SPREADING OF A LONG STEP UNDER A SOFT POLISHING PAD

The problem and its conventions

A wafer surface carries a straight step of height h₀, endless along the step edge and with endless plateaus on both sides. The x axis runs across the edge: the low plateau is at x < 0, the high one at x > 0. Heights are positive toward the pad. These premises hold throughout:

(1) The pad is a homogeneous, isotropic, linearly elastic half-space in plane strain, with Young's modulus E and Poisson ratio ν. Its contact modulus is E∗ = E/(1 − ν²). It responds instantly, and the contact is frictionless.
(2) The wafer is rigid, its slopes are small, and the pad touches it everywhere.
(3) Preston's law holds at each point: the removal rate is Kₚ V p, with constant coefficient Kₚ, constant relative speed V and local pressure p.
(4) One film material is exposed everywhere, and the mean pressure p₀ is constant.

Write p = p₀ + q, where q is the excess pressure and may have either sign. The mean removal rate is K = Kₚ V p₀. Measure the height h(x,t) from a plane that recedes into the wafer at the rate K. Preston's law then becomes

∂h/∂t = −Kₚ V q.   (P)

The result to be derived has three parts, with c = Kₚ V E∗/2, which is a speed:

• Any bounded starting topography evolves by convolution with the Cauchy kernel G(x,t) = (1/π) ct/(x² + c²t²), whose half-width at half maximum is ct.
• A sharp step centred on h = 0 becomes h = (h₀/π) arctan(x/(ct)).
• The pressure of this profile is non-negative everywhere if and only if Kt ≥ h₀/(2π).

The third part restricts the second. A pad that can push but not pull cannot follow a sharp step in full contact from t = 0. For such a pad, t is an age counted from a virtual sharp step, and the real process starts from an already rounded profile. The section on the 20 nm step carries this out.

ROUTE A: COSINE WAVES

Step A1. How stiff is the pad against a ripple?

Press on the pad with the excess pressure q = Q cos kx, where k > 0. Let z point from the interface into the pad.

Pause and predict: if the wavelength is halved at fixed pressure amplitude, does the indentation grow, shrink or stay the same?

Take the Airy stress function φ = (A + Bz) e^(−kz) cos kx, which is biharmonic and decays with depth. The shear stress is

σxz = −∂²φ/∂x∂z = k [B − k(A + Bz)] e^(−kz) sin kx.

Frictionless contact requires σxz = 0 at z = 0, so B = kA. The normal stress there is σzz = ∂²φ/∂x² = −k²A cos kx. It must equal −Q cos kx, so A = Q/k². The two normal stresses are then

σzz = −Q (1 + kz) e^(−kz) cos kx,
σxx = ∂²φ/∂z² = −Q (1 − kz) e^(−kz) cos kx.

In plane strain the vertical strain is

εzz = [(1 + ν)/E] [(1 − ν) σzz − ν σxx].

The displacement vanishes at great depth, so the indentation of the surface is u = −∫₀^∞ εzz dz. Two integrals are needed:

∫₀^∞ (1 + kz) e^(−kz) dz = 2/k,
∫₀^∞ (1 − kz) e^(−kz) dz = 0.

The σxx term drops out, and

u = [(1 + ν)(1 − ν)/E] (2Q/k) cos kx = (2Q/(E∗k)) cos kx.

Answer to the prediction: the indentation shrinks to half, because u is proportional to 1/k.

In full contact the indentation follows the wafer shape, apart from a uniform shift. A ripple of height amplitude a therefore carries the excess pressure amplitude

Q = (E∗k/2) a.   (A1)

Step A2. How fast does a ripple decay?

Pause and predict: combine (A1) with (P). Which power of k sets the decay rate?

Inserting (A1) into (P) gives da/dt = −Kₚ V (E∗k/2) a = −ck a. Hence

a(t) = a(0) e^(−ckt).

The rate is proportional to the first power of k. A sine ripple is a shifted cosine and decays in the same way.

Step A3. From ripples to a kernel

Equation (P) and the elastic response are linear, so each Fourier component of a topography decays independently. Multiplying every component by e^(−ckt) is the same as convolving the topography with

G(x,t) = (1/π) ∫₀^∞ cos(kx) e^(−ckt) dk.

The integral is the real part of ∫₀^∞ e^(−(ct − ix)k) dk = 1/(ct − ix) = (ct + ix)/(c²t² + x²). Therefore

G(x,t) = (1/π) ct/(x² + c²t²).

This is the Cauchy kernel with half-width ct. Its integral over all x is 1.

Step A4. The step

The sharp step is −h₀/2 for x < 0 and +h₀/2 for x > 0. It is the limit of a bounded shape with two plateaus of finite length L as L → ∞. The convolution converges in this limit because G is integrable.

Pause and predict: G is even in x. Which part of its area survives when it is convolved with an odd step?

The area on the high side counts with +h₀/2 and the area on the low side with −h₀/2. What survives is the area between 0 and x, taken twice:

h(x,t) = h₀ ∫₀^x G(s,t) ds = (h₀/π) arctan(x/(ct)).

Step A5. The pressure

The same profile can be written as a sum of sine ripples,

h = (h₀/π) ∫₀^∞ [sin(kx)/k] e^(−ckt) dk,

since this expression vanishes at x = 0 and its x-derivative is h₀G. By (A1), each ripple amplitude is multiplied by E∗k/2 to give the pressure:

q = (E∗h₀/2π) ∫₀^∞ sin(kx) e^(−ckt) dk = (E∗h₀/2π) x/(x² + c²t²).

The last integral is the imaginary part of 1/(ct − ix).

Pause and predict: on which side of the edge is the pad closest to lifting off, and how far from the edge?

From (|x| − ct)² ≥ 0 it follows that |x|/(x² + c²t²) ≤ 1/(2ct), with equality at |x| = ct. The lowest pressure therefore lies on the low side, at x = −ct:

p_min = p₀ − E∗h₀/(4πct).

It is non-negative if and only if ct ≥ E∗h₀/(4πp₀). Inserting c = Kₚ V E∗/2 cancels E∗ and leaves Kₚ V p₀ t ≥ h₀/(2π), which is Kt ≥ h₀/(2π).

ROUTE B: LINE LOADS AND SIMILARITY

This route uses no ripples and no Fourier integral. It works with the slope of the surface, finds the slope from an algebraic equation and integrates it to the profile.

Step B1. The slope made by a pressure distribution

Flamant's solution for a line load P per unit length at position s, on a frictionless elastic half-space in plane strain, gives the surface indentation

u(x) = −(2P/(πE∗)) ln|x − s| + constant.

Differentiating removes the constant. Summing over the loads q(s) ds, with u following h, gives

∂h/∂x = −(2/E∗) ℋ[q],   ℋ[f](x) = (1/π) PV∫ f(s)/(x − s) ds.

Here PV denotes the principal value over the whole line, and ℋ is the Hilbert transform. The uniform part p₀ shifts the surface without changing its shape.

Pause and predict: what equation for h alone follows when q is eliminated with Preston's law?

From (P), q = −(∂h/∂t)/(Kₚ V). Since 2/(E∗Kₚ V) = 1/c,

c ∂h/∂x = ℋ[∂h/∂t].   (B1)

Step B2. One variable instead of two

Equation (B1) is linear and contains one parameter, the speed c. The sharp step contributes its height h₀ and no length.

Pause and predict: from x, t and c, which dimensionless variable can the profile depend on?

The variable is ξ = x/(ct), so h = h₀ F(ξ). As t → 0 at fixed x, ξ goes to ±∞, and the initial step requires F(±∞) = ±1/2. Write g = dF/dξ. Then ∫g dξ = 1 over the whole line, and

∂h/∂x = h₀ g/(ct),   ∂h/∂t = −(h₀/t) ξg.

The Hilbert transform keeps its form when x is rescaled by a positive factor. Equation (B1) becomes

g = −ℋ[ξg].   (B2)

Step B3. An algebraic equation for g

The Hilbert transform satisfies ℋ[ℋ[f]] = −f for square-integrable f. Suppose that ξg is such a function, and apply ℋ to both sides of (B2):

ℋ[g] = ξg.   (B3)

A second relation comes from the identity s/(ξ − s) = ξ/(ξ − s) − 1. Multiplying it by g(s)/π and integrating gives

ℋ[ξg] = ξ ℋ[g] − (1/π) ∫g ds = ξ ℋ[g] − 1/π.   (B4)

Pause and predict: insert (B4) and then (B3) into (B2). What is left to solve?

The result is g = 1/π − ξ ℋ[g] = 1/π − ξ²g. The integral equation has become an algebraic one, with the solution

g(ξ) = 1/[π(1 + ξ²)].

This g has unit area, and ξg is square-integrable, as supposed. Integrating from F(−∞) = −1/2 gives F = (1/π) arctan ξ, so

h(x,t) = (h₀/π) arctan(x/(ct)).

Step B4. The kernel from the step

The x-derivative of a unit step is a unit spike. Equation (B1) is linear and has the same form at every x, so the response to a unit spike is the x-derivative of the response to a unit step:

G = (1/h₀) ∂h/∂x = g/(ct) = (1/π) ct/(x² + c²t²).

A bounded topography is a superposition of spikes, so its evolution is the convolution with G.

Step B5. The pressure from the removal rate

Pause and predict: the profile is known at all times. Is elasticity needed again to find the pressure?

It is not, because (P) turns the removal rate into pressure:

q = −(∂h/∂t)/(Kₚ V) = [h₀/(Kₚ V t)] ξg = [h₀/(πKₚ V t)] ξ/(1 + ξ²).

The factor ξ/(1 + ξ²) has its minimum −1/2 at ξ = −1. Hence p_min = p₀ − h₀/(2πKₚ V t), and p_min ≥ 0 is equivalent to Kt ≥ h₀/(2π), as in Route A.

THE 20 nm STEP UNDER A SOFT PAD

Take a model polysilicon film with a step of h₀ = 20 nm and a pad with E = 10 MPa. The other parameters are assumed: ν = 0.3, p₀ = 20 kPa, V = 1 m/s and Kₚ = 10⁻¹³ Pa⁻¹. The results below belong to this model. They are

E∗ = 11.0 MPa,
K = 2 nm/s,
c = 549 nm/s.

The youngest admissible age is tₘ = h₀/(2πK) = 1.59 s. It corresponds to a nominal removal Ktₘ = 3.18 nm and to a half-width

wₘ = ctₘ = E∗h₀/(4πp₀) = 874 nm.

Pause and predict: if the pad modulus is doubled at fixed pressure, what happens to Ktₘ and to wₘ?

Ktₘ = h₀/(2π) does not contain the modulus and stays the same. The width wₘ is proportional to E∗ and doubles.

Now start from a profile that a pushing pad can follow: h = (h₀/π) arctan(x/w₀), with an assumed half-width w₀ = 1000 nm, which exceeds wₘ. This is the step profile at age w₀/c. Equation (B1) does not contain time explicitly, so the later evolution is the same solution with a shifted clock. After a polishing time τ the half-width is

w = w₀ + cτ.

The lowest pressure is p₀ − E∗h₀/(4πw). At the start it is 2.51 kPa. It rises as w grows, so the pressure stays positive from the start onward.

After τ = 10 s the half-width is 6495 nm and the lowest pressure is 17.3 kPa. The steepest slope, h₀/(πw) at x = 0, falls from 0.00637 to 9.80 × 10⁻⁴.

Pause and predict: has the step become lower?

The answer depends on where the height is read. Far from the edge the difference between the plateaus remains h₀ at every time, because arctan tends to ±π/2. Between two points at distance L on either side of the edge, the difference is

D = (2h₀/π) arctan(L/w).

For L = 5000 nm, D falls from 17.5 nm to 8.35 nm. Since w grows, D falls for every fixed L: polishing spreads this step sideways and lowers it within any fixed window centred on the edge.

How can the step become lower inside a window while its plateaus keep their full height difference? The plot shows the profile h against x at the start, after 3 s and after 10 s of polishing, with h₀ = 20 nm, w₀ = 1000 nm and c = 549 nm/s held fixed, and marks the window edges x = ±L for L = 5000 nm. The curves flatten around the edge and lie well apart at x = ±L, but farther out they draw together again as they approach the same two plateaus.

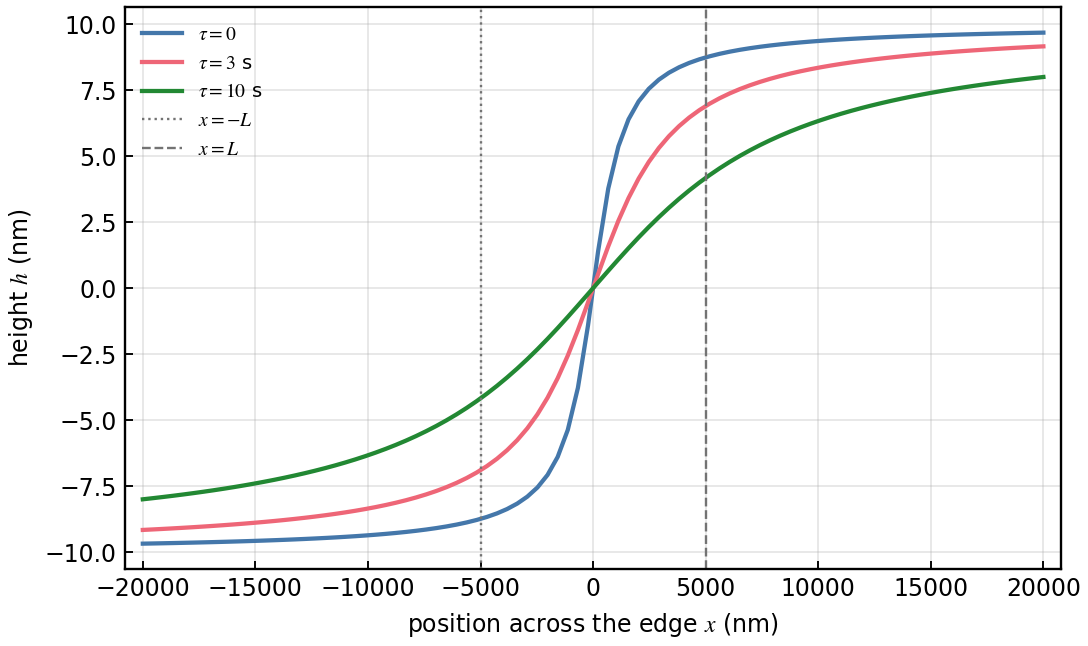

WHAT EACH ROUTE ASSUMES

Both routes use premises (1) to (4). The profile and the kernel follow from full contact as a premise. For a pad that cannot pull, full contact requires p ≥ 0 as well, and the history must then begin with w₀ ≥ wₘ.

Route A also assumes:
• the displacement caused by each ripple vanishes deep in the pad;
• the topography can be built from Fourier components, with the endless step taken as the limit of long plateaus.

It derives the elastic response from the stress function and obtains the kernel first, for general topography. The step is then a special case.

Route B also assumes:
• Flamant's line-load solution, taken as a known theorem of elasticity;
• a unique solution for the sharp step, so that the profile depends on x/(ct) alone;
• an integrable g and a square-integrable ξg, which the solution found satisfies.

It obtains the step first, and the kernel follows by differentiation.

The routes share Preston's law and the elastic half-space. They differ in the elastic solution they start from and in the mathematics that leads to the arctangent.